# Lanczos continued fraction of the impurity Green function

The zero-temperature Green function of an impurity orbital is a sum of two continued fractions, one for adding an electron and one for removing it. The steps below derive this form, find what a truncated fraction preserves, obtain the limit of its coefficients for a single continuum, and apply the result to a Hubbard dimer model of H₂. At each **Predict**, write down an answer before reading on.

## 1. Premises and conventions

1. The Hamiltonian $H$ is Hermitian, is independent of time and conserves the number of electrons. Interactions may be present on any orbital.
2. The Fock space has finite dimension. Section 6 replaces this premise by one about a continuum.
3. The temperature is zero. The state $|0\rangle$ is the normalised, nondegenerate ground state among the states with $N$ electrons, and its energy is $E_0$. Brackets $\langle\cdots\rangle$ denote expectation values in this state.
4. The operator $d$ removes an electron from one spin orbital of the impurity, and $dd^\dagger+d^\dagger d=1$.
5. We set $\hbar=1$, so frequencies are energies. A chemical potential, if there is one, is included in $H$.

The retarded Green function at time $\tau$ is defined by

$$G(\tau)=-i\,\Theta(\tau)\,\langle d(\tau)\,d^\dagger+d^\dagger d(\tau)\rangle,\qquad d(\tau)=e^{iH\tau}d\,e^{-iH\tau},$$

where $\Theta$ is the unit step function. Its transform is $G(z)=\int_0^\infty e^{iz\tau}G(\tau)\,d\tau$, with $\operatorname{Im}z>0$.

## 2. From the time integral to a resolvent

**Predict.** Which operator stands between $d$ and $d^\dagger$ once the time integral is done?

An exponential acting on $|0\rangle$ becomes a phase, so the two terms of the expectation value are $\langle d\,e^{-i(H-E_0)\tau}d^\dagger\rangle$ and $\langle d^\dagger e^{i(H-E_0)\tau}d\rangle$. For real $x$ and $\operatorname{Im}z>0$,

$$-i\int_0^\infty e^{i(z-x)\tau}\,d\tau=\frac{1}{z-x}.$$

Applying this to each eigenvalue of $H$ gives $G=G^>+G^<$, with

$$G^>(z)=\Big\langle d\,\frac{1}{z+E_0-H}\,d^\dagger\Big\rangle,\qquad G^<(z)=\Big\langle d^\dagger\frac{1}{z-E_0+H}\,d\Big\rangle. \tag{1}$$

The addition part $G^>$ involves states with $N+1$ electrons, and the removal part $G^<$ involves states with $N-1$. We treat $G^>$ first.

The squared norm of $d^\dagger|0\rangle$ is $w=\langle dd^\dagger\rangle$. If $w=0$, then $G^>$ vanishes, so we take $w>0$ and define the unit vector $|f_0\rangle=d^\dagger|0\rangle/\sqrt w$. With the abbreviation $\zeta=z+E_0$,

$$G^>(z)=w\,\langle f_0|(\zeta-H)^{-1}|f_0\rangle. \tag{2}$$

Inserting the eigenstates $|m\rangle$ of $H$ with $N+1$ electrons and energies $E_m$ gives

$$G^>(z)=\sum_m\frac{Z_m}{z-\omega_m},\qquad Z_m=|\langle m|d^\dagger|0\rangle|^2,\qquad \omega_m=E_m-E_0.$$

The addition spectrum is $\rho(\omega)=\sum_m Z_m\,\delta(\omega-\omega_m)$, and its moments are

$$\mu_k=\int\omega^k\rho(\omega)\,d\omega=w\,\langle f_0|(H-E_0)^k|f_0\rangle,\qquad k=0,1,2,\dots \tag{3}$$

For $|z|$ larger than every $|\omega_m|$, the geometric series for each pole gives

$$G^>(z)=\sum_{k=0}^\infty\frac{\mu_k}{z^{k+1}}. \tag{4}$$

Equation (2) asks for a single diagonal element of an inverse. We therefore look for a basis that begins with $|f_0\rangle$ and makes this element easy to extract.

## 3. Tridiagonalising the Hamiltonian

Build the basis one vector at a time: apply $H$ to the newest vector, subtract the components along the vectors already found, and normalise the remainder.

**Predict.** Along how many of the vectors $|f_0\rangle,\dots,|f_n\rangle$ can $H|f_n\rangle$ have a component? Use the fact that $H$ is Hermitian.

The answer is at most two. To prove it, define the Lanczos recursion, with $b_0=0$ and $|f_{-1}\rangle=0$:

$$a_n=\langle f_n|H|f_n\rangle,\qquad |r_{n+1}\rangle=(H-a_n)|f_n\rangle-b_n|f_{n-1}\rangle,$$

$$b_{n+1}=\sqrt{\langle r_{n+1}|r_{n+1}\rangle},\qquad |f_{n+1}\rangle=|r_{n+1}\rangle/b_{n+1}. \tag{5}$$

One *step* is one pass through these formulas. It applies $H$ once and yields $a_n$ and $b_{n+1}$. Each $a_n$ is real because $H$ is Hermitian, and each $b_{n+1}$ is real and nonnegative because it is a norm. Rearranged, the recursion reads

$$H|f_n\rangle=b_n|f_{n-1}\rangle+a_n|f_n\rangle+b_{n+1}|f_{n+1}\rangle. \tag{6}$$

We show by induction that the vectors are orthonormal. Suppose that $|f_0\rangle,\dots,|f_n\rangle$ are orthonormal, which is true for $n=0$. The overlap of the remainder with the newest vector is

$$\langle f_n|r_{n+1}\rangle=a_n-a_n=0.$$

For $j<n$, let $H$ act to the left and use (6) for $|f_j\rangle$. Of the three vectors that appear, $|f_{j-1}\rangle$ and $|f_j\rangle$ are orthogonal to $|f_n\rangle$, and $|f_{j+1}\rangle$ overlaps with it when $j+1=n$. Hence

$$\langle f_j|H|f_n\rangle=b_n\,\delta_{j,n-1},\qquad \langle f_j|r_{n+1}\rangle=b_n\,\delta_{j,n-1}-b_n\,\delta_{j,n-1}=0.$$

The remainder is thus orthogonal to all the earlier vectors, and normalising it completes the induction.

By (6), the matrix of $H$ among the first $M$ vectors is tridiagonal:

$$T_M=\begin{pmatrix}a_0&b_1&&\\ b_1&a_1&\ddots&\\ &\ddots&\ddots&b_{M-1}\\ &&b_{M-1}&a_{M-1}\end{pmatrix}. \tag{7}$$

We call this matrix a *chain*, the index $n$ a *site*, and $b_n$ the link between sites $n-1$ and $n$.

Orthonormal vectors cannot outnumber the dimension of the space, so the recursion stops with $b_L=0$ at some length $L$. Equation (6) then shows that $H$ maps the span $K$ of $|f_0\rangle,\dots,|f_{L-1}\rangle$ into itself.

**Predict.** Which property of $G^>$ fixes $L$?

By (5), $|f_n\rangle$ is a polynomial of degree $n$ in $H$ applied to $|f_0\rangle$, so $K$ is spanned by the vectors $H^k|f_0\rangle$. Write $|f_0\rangle$ as the sum of its nonzero projections $|u_E\rangle$ onto the eigenspaces of $H$. Then $H^k|f_0\rangle=\sum_E E^k|u_E\rangle$. The $|u_E\rangle$ are mutually orthogonal, and the Vandermonde matrix formed from the powers of distinct energies is invertible, so $K$ is also the span of the $|u_E\rangle$. Each of these contributes one pole to (2). The length $L$ is therefore the number of distinct poles of $G^>$.

## 4. Solving the chain

Since $K$ contains $|f_0\rangle$ and is mapped into itself by $H$, the vector $(\zeta-H)^{-1}|f_0\rangle$ lies in $K$. Write it as $\sum_n x_n|f_n\rangle$, so that (2) becomes $G^>=w\,x_0$. Multiplying the vector by $\zeta-H$, using (6) and comparing components gives

$$(\zeta-a_0)x_0-b_1x_1=1,$$

$$(\zeta-a_n)x_n-b_nx_{n-1}-b_{n+1}x_{n+1}=0\qquad(1\le n\le L-1), \tag{8}$$

with $b_L=0$.

**Predict.** From which end can the unknowns be eliminated one at a time, and what does each elimination leave in the next equation?

Start at the far end, where the last equation has two unknowns. It gives $x_{L-1}=b_{L-1}\,g_{L-1}\,x_{L-2}$, with $g_{L-1}=1/(\zeta-a_{L-1})$. Now suppose that $x_{n+1}=b_{n+1}\,g_{n+1}\,x_n$ has been found. Substituting it into the equation for site $n$ gives

$$(\zeta-a_n-b_{n+1}^2\,g_{n+1})\,x_n=b_nx_{n-1}.$$

This is the same relation one site earlier, $x_n=b_n\,g_n\,x_{n-1}$, provided that we define

$$g_n=\frac{1}{\zeta-a_n-b_{n+1}^2\,g_{n+1}},\qquad g_L=0. \tag{9}$$

None of these divisions is by zero. If $\operatorname{Im}g_{n+1}\le0$, the denominator in (9) has an imaginary part of at least $\operatorname{Im}z>0$, and so $\operatorname{Im}g_n<0$. This property passes from $g_L=0$ down the whole chain.

At site 0 the right-hand side is 1, so $x_0=g_0$. Writing out (9) and restoring $\zeta=z+E_0$ gives the central result:

$$\boxed{G^>(z)=\cfrac{\langle dd^\dagger\rangle}{z+E_0-a_0-\cfrac{b_1^2}{z+E_0-a_1-\cfrac{b_2^2}{z+E_0-a_2-\cdots}}}} \tag{10}$$

The fraction ends with the denominator $z+E_0-a_{L-1}$.

**Predict.** For the removal part, the recursion starts from $d|0\rangle$. Which signs in (10) change: those of $E_0$, of the $a_n$, or of the $b_n^2$?

Take $\langle d^\dagger d\rangle=1-w>0$, since otherwise $G^<$ vanishes. Call the coefficients from the normalised vector $d|0\rangle$ by the names $\tilde a_n$ and $\tilde b_n$. The operator in (1) is $-(\zeta-H)^{-1}$ with $\zeta=E_0-z$. Multiplying (9) by $-1$ gives

$$-g_n=\frac{1}{z-E_0+\tilde a_n-\tilde b_{n+1}^2\,(-g_{n+1})}.$$

The signs of $E_0$ and of the diagonal coefficients change, while the sign before each squared link stays:

$$G^<(z)=\cfrac{\langle d^\dagger d\rangle}{z-E_0+\tilde a_0-\cfrac{\tilde b_1^2}{z-E_0+\tilde a_1-\cdots}}. \tag{11}$$

## 5. What $M$ steps preserve

Stop after $M<L$ steps and cut the link $b_M$. The resulting fraction $G_M^>$ contains $a_0,\dots,a_{M-1}$ and $b_1,\dots,b_{M-1}$. The elimination of Section 4 applies to the shorter chain as well, so

$$G_M^>(z)=w\,\big[(z+E_0-T_M)^{-1}\big]_{00}=\sum_{j=1}^{M}\frac{w\,v_j^2}{z+E_0-\lambda_j}.$$

Here $\lambda_j$ are the eigenvalues of the real symmetric matrix $T_M$, and $v_j$ is the component on site 0 of the corresponding real unit eigenvector. The poles are real, the weights $w\,v_j^2$ are nonnegative, and the weights add up to $w$ because the eigenvectors are complete. The truncated fraction thus has a nonnegative spectrum with the same total weight as $\rho$.

Its moments, and the full moments from (3), are

$$\mu_k^{(M)}=w\,\big[(T_M-E_0)^k\big]_{00},\qquad \mu_k=w\,\big[(T_L-E_0)^k\big]_{00}.$$

**Predict.** What is the lowest power $k$ at which these two matrix elements differ?

Write the matrix power as a sum over its intermediate indices. Each term is a path of $k$ moves that starts and ends on site 0. Because the matrix is tridiagonal, a move either stays on a site $n$, with the factor $a_n-E_0$, or crosses one link, with the factor $b_n$ of that link.

The sum for $T_M$ consists of those paths of the full chain that do not reach site $M$, with the same factors. A path that reaches site $M$ needs at least $M$ moves to get there and $M$ moves to return. For $k<2M$ there is no such path, and hence

$$\boxed{\mu_k^{(M)}=\mu_k\qquad\text{for }k=0,1,\dots,2M-1.} \tag{12}$$

So $M$ steps reproduce the first $2M$ moments, counting the total weight $\mu_0$ as the first.

For $k=2M$ a single path is missing: the one that runs straight out to site $M$ and straight back. It crosses each of the links $b_1,\dots,b_M$ twice, so

$$\mu_{2M}-\mu_{2M}^{(M)}=w\,b_1^2\,b_2^2\cdots b_M^2. \tag{13}$$

For $M<L$ this is positive, so the range in (12) cannot be extended. Inserting (12) and (13) into the series (4) gives the truncation error at large $|z|$:

$$G^>(z)-G_M^>(z)=\frac{w\,b_1^2\cdots b_M^2}{z^{2M+1}}+O\big(z^{-2M-2}\big).$$

**Predict.** What do $a_0$ and $b_1$ say about the shape of the spectrum?

There is one path of a single move, giving $\mu_1=w\,(a_0-E_0)$. There are two paths of two moves, giving $\mu_2=w\,[(a_0-E_0)^2+b_1^2]$. With $\mu_0=w$,

$$a_0-E_0=\frac{\mu_1}{\mu_0},\qquad b_1^2=\frac{\mu_2}{\mu_0}-\Big(\frac{\mu_1}{\mu_0}\Big)^2. \tag{14}$$

Thus $a_0-E_0$ is the mean of the normalised spectrum and $b_1$ is its standard deviation. One step puts the whole weight into a single pole at the mean.

## 6. The coefficients for a single continuum

### The spectrum determines the chain

Define $\alpha_n=a_n-E_0$, which measures the diagonal coefficients on the same axis as $\omega$. Write $|f_n\rangle=p_n(H-E_0)|f_0\rangle$, where $p_n$ is a real polynomial of degree $n$. Orthonormality and the recursion (6) become

$$\frac1w\int p_m(\omega)\,p_n(\omega)\,\rho(\omega)\,d\omega=\delta_{mn},\qquad \omega\,p_n=b_n\,p_{n-1}+\alpha_n\,p_n+b_{n+1}\,p_{n+1}. \tag{15}$$

These relations fix $\alpha_n$ and $b_n$ from $\rho$ alone, so they define the chain for a continuous spectrum too.

Now replace premise 2 by the following. The spectrum $\rho$ is an integrable density without delta peaks. It vanishes outside one bounded interval $[\omega_-,\omega_+]$ and is positive almost everywhere inside. The centre of the interval is $\omega_c=(\omega_++\omega_-)/2$, and its width is $W=\omega_+-\omega_-$.

A nonzero polynomial has a positive norm with this density, so no $b_n$ with $n\ge1$ vanishes and the chain is infinite. By the Weierstrass approximation theorem the $p_n$ form a complete basis. The infinite tridiagonal matrix $J$ with entries $\alpha_n$ and $b_n$ therefore represents multiplication by $\omega$, and its spectrum is the interval $[\omega_-,\omega_+]$.

### A uniform chain

**Predict.** Take an infinite chain with all diagonal entries equal to $\alpha$ and all links equal to $b>0$. What remains when its first site is removed, and how wide is its spectrum?

The same chain remains. Its resolvent element $g(z)$ on site 0 therefore obeys (9) with the same function on both sides:

$$g=\frac{1}{z-\alpha-b^2g},\qquad\text{or}\qquad b^2g^2-(z-\alpha)\,g+1=0.$$

By (4), a spectrum of unit weight has $g\to1/z$ at large $|z|$. This selects the solution

$$g(z)=\frac{z-\alpha-\sqrt{(z-\alpha)^2-4b^2}}{2b^2},$$

with the branch of the root that approaches $z-\alpha$ at large $|z|$. Just above the real axis the root is imaginary for $|\omega-\alpha|<2b$ and real outside that range. Inside it the spectral density is

$$-\frac1\pi\operatorname{Im}g(\omega+i0)=\frac{\sqrt{4b^2-(\omega-\alpha)^2}}{2\pi b^2}. \tag{16}$$

The function $g$ has no poles, so the spectrum of the uniform chain is the interval $[\alpha-2b,\alpha+2b]$. Its centre is $\alpha$ and its width is $4b$.

### The limit

Two theorems carry this result over to $J$.

- **Rakhmanov's theorem.** If a weight is supported on one bounded interval and its density is positive almost everywhere there, the recursion coefficients of its orthonormal polynomials converge.
- **Weyl's theorem.** Two bounded self-adjoint operators that differ by a compact operator have the same essential spectrum. This is the spectrum without its isolated eigenvalues of finite multiplicity.

Our premise on $\rho$ meets the conditions of the first theorem, so limits $\alpha_\infty$ and $b_\infty$ exist. Subtract from $J$ the uniform chain with these limits as entries. The difference is tridiagonal with entries that tend to zero. It is therefore the limit in operator norm of its finite truncations, which makes it compact. The second theorem then gives

$$[\omega_-,\omega_+]=[\alpha_\infty-2b_\infty,\ \alpha_\infty+2b_\infty].$$

Adding and subtracting the end points yields

$$\boxed{\lim_{n\to\infty}(a_n-E_0)=\omega_c,\qquad \lim_{n\to\infty}b_n=\frac W4.} \tag{17}$$

The diagonal coefficients, measured from $E_0$, tend to the centre of the continuum, and the links tend to a quarter of its width.

**Predict.** For a flat spectrum, $\rho=w/W$ on the interval, is $b_n$ equal to $W/4$ from the start?

It is not. Put $x=2(\omega-\omega_c)/W$. The orthonormal polynomials are $p_n=\sqrt{2n+1}\,P_n(x)$, where the Legendre polynomials obey $(2n+1)\,xP_n=(n+1)P_{n+1}+nP_{n-1}$. Inserting the normalisation factors and comparing with (15) gives

$$\alpha_n=\omega_c,\qquad b_n=\frac W2\,\frac{n}{\sqrt{4n^2-1}}\quad(n\ge1).$$

The first link is $W/\sqrt{12}$, the standard deviation required by (14). The later links decrease towards $W/4$, in agreement with (17).

**Predict.** Can both sequences converge if the spectrum consists of two intervals separated by a gap?

They cannot. If both converged, Weyl's theorem would make the essential spectrum a single interval or a single point, which contradicts the gap.

The range of validity is now fixed. Equations (10) to (14) rest on the five premises of Section 1. Equation (17) rests on the premise of one bounded interval with a density that is positive almost everywhere.

## 7. H₂ as a Hubbard dimer

Model the molecule by two fixed atoms with one orbital each. The two orbitals are orthonormal, and their common energy is the zero of energy. With a hopping $t>0$ and an on-site repulsion $U>0$,

$$H=-t\sum_\sigma\big(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma}\big)+U\sum_{i=1}^2n_{i\uparrow}n_{i\downarrow},\qquad n_{i\sigma}=c_{i\sigma}^\dagger c_{i\sigma}.$$

Take $N=2$, and let atom 1 be the impurity, with $d=c_{1\uparrow}$.

### The ground state

Fix the fermion signs by writing $|ij\rangle=c_{i\uparrow}^\dagger c_{j\downarrow}^\dagger|\mathrm{vac}\rangle$, where $|\mathrm{vac}\rangle$ is the empty state. Hopping changes one of the two labels with amplitude $-t$, and the repulsion adds $U$ when the labels are equal. The combinations

$$|S\rangle=\frac{|12\rangle+|21\rangle}{\sqrt2},\qquad |D\rangle=\frac{|11\rangle+|22\rangle}{\sqrt2}$$

therefore obey $H|S\rangle=-2t|D\rangle$ and $H|D\rangle=-2t|S\rangle+U|D\rangle$. Their two energies solve $E(E-U)=4t^2$. The other four states with two electrons are the triplet, at energy 0, and $(|11\rangle-|22\rangle)/\sqrt2$, at energy $U$. The negative root is thus the nondegenerate ground state:

$$E_0=\frac{U-R}{2},\qquad R=\sqrt{U^2+16t^2},\qquad |0\rangle=\cos\theta\,|S\rangle+\sin\theta\,|D\rangle.$$

The eigenvalue equation gives $\tan\theta=-E_0/(2t)$, which is equivalent to $\sin2\theta=4t/R$ and $\cos2\theta=U/R$.

### The recursion

**Predict.** How many Lanczos steps does the addition part need?

Adding a spin-up electron to atom 1 fills both spin-up orbitals. The spin-down electron can sit on either atom, so there are two states,

$$|A\rangle=c_{1\uparrow}^\dagger|21\rangle,\qquad |B\rangle=c_{1\uparrow}^\dagger|22\rangle,$$

and at most two steps. Each state has one doubly occupied atom, and the Pauli principle blocks spin-up hopping. Hence

$$H|A\rangle=U|A\rangle-t|B\rangle,\qquad H|B\rangle=U|B\rangle-t|A\rangle.$$

The operator $d^\dagger$ annihilates $|11\rangle$ and $|12\rangle$, which leaves $d^\dagger|0\rangle=(\cos\theta\,|A\rangle+\sin\theta\,|B\rangle)/\sqrt2$. So $w=1/2$ and $|f_0\rangle=\cos\theta\,|A\rangle+\sin\theta\,|B\rangle$. The first step of (5) gives

$$a_0=U-t\sin2\theta,\qquad |r_1\rangle=(H-a_0)|f_0\rangle=t\cos2\theta\,\big(\sin\theta\,|A\rangle-\cos\theta\,|B\rangle\big).$$

The bracket is a unit vector, so it is $|f_1\rangle$, and $b_1=t\cos2\theta$. The second step gives $a_1=U+t\sin2\theta$. Its remainder is orthogonal to both vectors of a two-dimensional space and must vanish. In terms of $t$ and $U$,

$$a_0=U-\frac{4t^2}{R},\qquad b_1=\frac{tU}{R},\qquad a_1=U+\frac{4t^2}{R},\qquad b_2=0. \tag{18}$$

### Poles and weights

Insert (18) into (10), and write $y=z+E_0-U$. Since $a_0$ and $a_1$ lie symmetrically about $U$,

$$G^>=\frac12\,\frac{y-t\sin2\theta}{y^2-t^2\sin^22\theta-t^2\cos^22\theta}=\frac12\,\frac{y-t\sin2\theta}{y^2-t^2}.$$

The poles are at $y=\mp t$. Their positions and residues are

$$\omega_{1,2}=\frac{U+R}{2}\mp t,\qquad Z_{1,2}=\frac14\Big(1\pm\frac{4t}{R}\Big), \tag{19}$$

where the upper signs belong to pole 1.

**Predict.** What happens to the chain as $U\to0$?

Then $R\to4t$, so $b_1\to0$ and $Z_2\to0$. The chain shrinks to one site, and a single pole of weight $1/2$ remains at $\omega=t$. The weight of the second pole is thus due to the interaction.

For removal, $d|0\rangle=(\cos\theta\,c_{2\downarrow}^\dagger+\sin\theta\,c_{1\downarrow}^\dagger)|\mathrm{vac}\rangle/\sqrt2$. On these two one-electron states, $H$ has the same matrix as on $|A\rangle$ and $|B\rangle$, without the diagonal term $U$. Hence $\tilde a_n=a_n-U$ and $\tilde b_1=b_1$. Comparing (11) with (10) gives $G^<(z)=-G^>(U-z)$, as an identity between rational functions. The removal poles therefore lie at $U-\omega_{1,2}$, with the weights $Z_{1,2}$. The four weights add up to 1, and the gap between the lowest addition pole and the highest removal pole is

$$\Delta=2\omega_1-U=R-2t.$$

## 8. Numerical illustration

Take the assumed model parameters $t$ = 3 eV and $U$ = 8 eV. The numbers that follow belong to this model and are not measured properties of H₂.

The parameters give $R$ = 14.42 eV and $E_0$ = −3.211 eV. The coefficients (18) are $a_0$ = 5.504 eV, $b_1$ = 1.664 eV and $a_1$ = 10.50 eV. Two steps complete each chain and give these poles:

| Process | Pole (eV) | Weight |
|---|---|---|
| removal, $U-\omega_2$ | -6.211 | 0.0420 |
| removal, $U-\omega_1$ | -0.211 | 0.4580 |
| addition, $\omega_1$ | 8.211 | 0.4580 |
| addition, $\omega_2$ | 14.211 | 0.0420 |

One step instead gives a single addition pole of weight $1/2$ at the mean, $a_0-E_0$ = 8.715 eV. It lies between the two poles of the full fraction, nearer the stronger one. With one step for each part, the gap is $2(a_0-E_0)-U$ = 9.43 eV, which is larger than the full value $\Delta$ = 8.42 eV.

The gap is plotted against $U$ at fixed $t$ = 3 eV, for the full fraction and for one step in each part. Both curves start from $2t$ at $U=0$, where $b_1$ vanishes and one step is exact. As $U$ grows, the second pole gains weight and pulls the mean away from $\omega_1$, so one step overestimates the gap by an increasing amount.

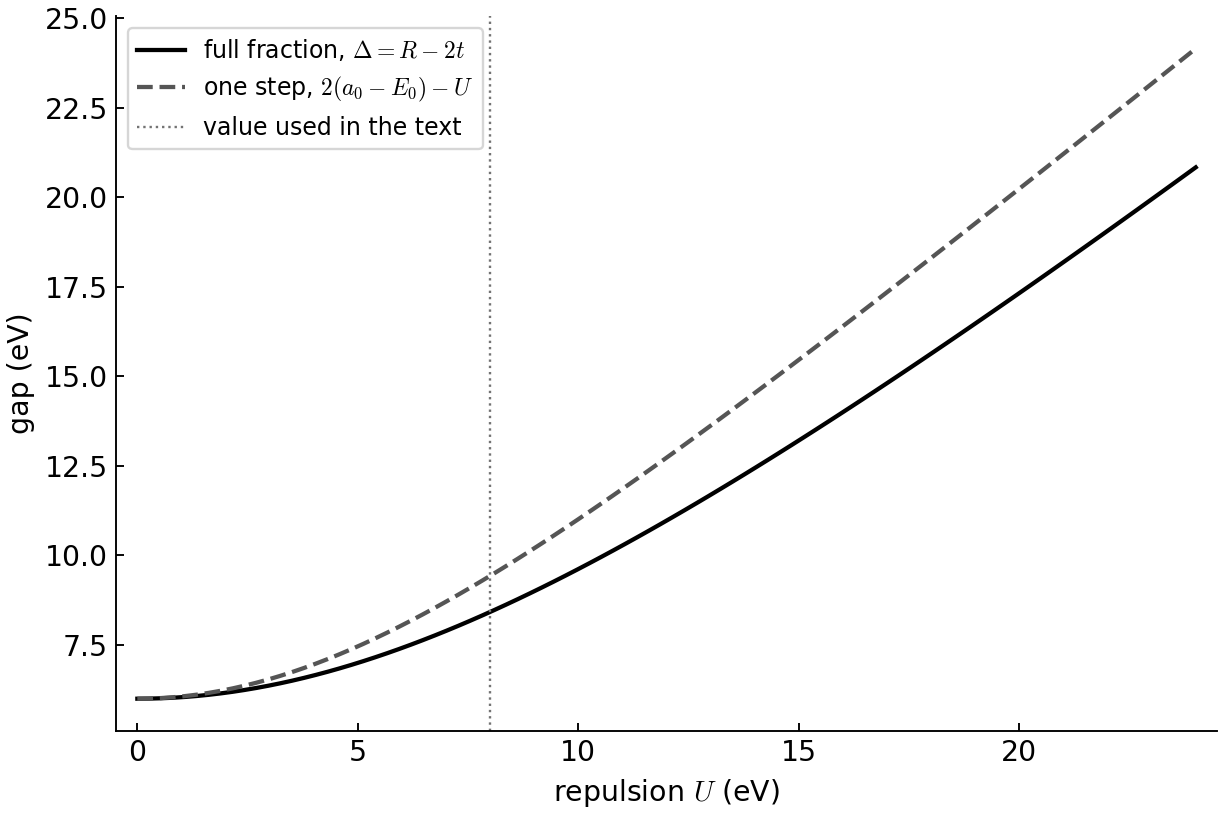

**Predict.** Which moments of the addition spectrum does the single pole reproduce, and by how much does it miss the next one?

The full moments are $\mu_k=Z_1\omega_1^k+Z_2\omega_2^k$, and the one-step moments are $\mu_k^{(1)}=\tfrac12(a_0-E_0)^k$:

| $k$ | Unit | Full, $\mu_k$ | One step, $\mu_k^{(1)}$ |
|---|---|---|---|
| 0 | 1 | 0.500 | 0.500 |
| 1 | eV | 4.357 | 4.357 |
| 2 | eV² | 39.360 | 37.975 |
| 3 | eV³ | 374.1 | 331.0 |

The first two moments agree, as (12) requires for $M=1$. The moment with $k=2$ falls short by 1.385 eV², and (13) predicts this shortfall from the first link of the chain: $w\,b_1^2$ = 1.385 eV².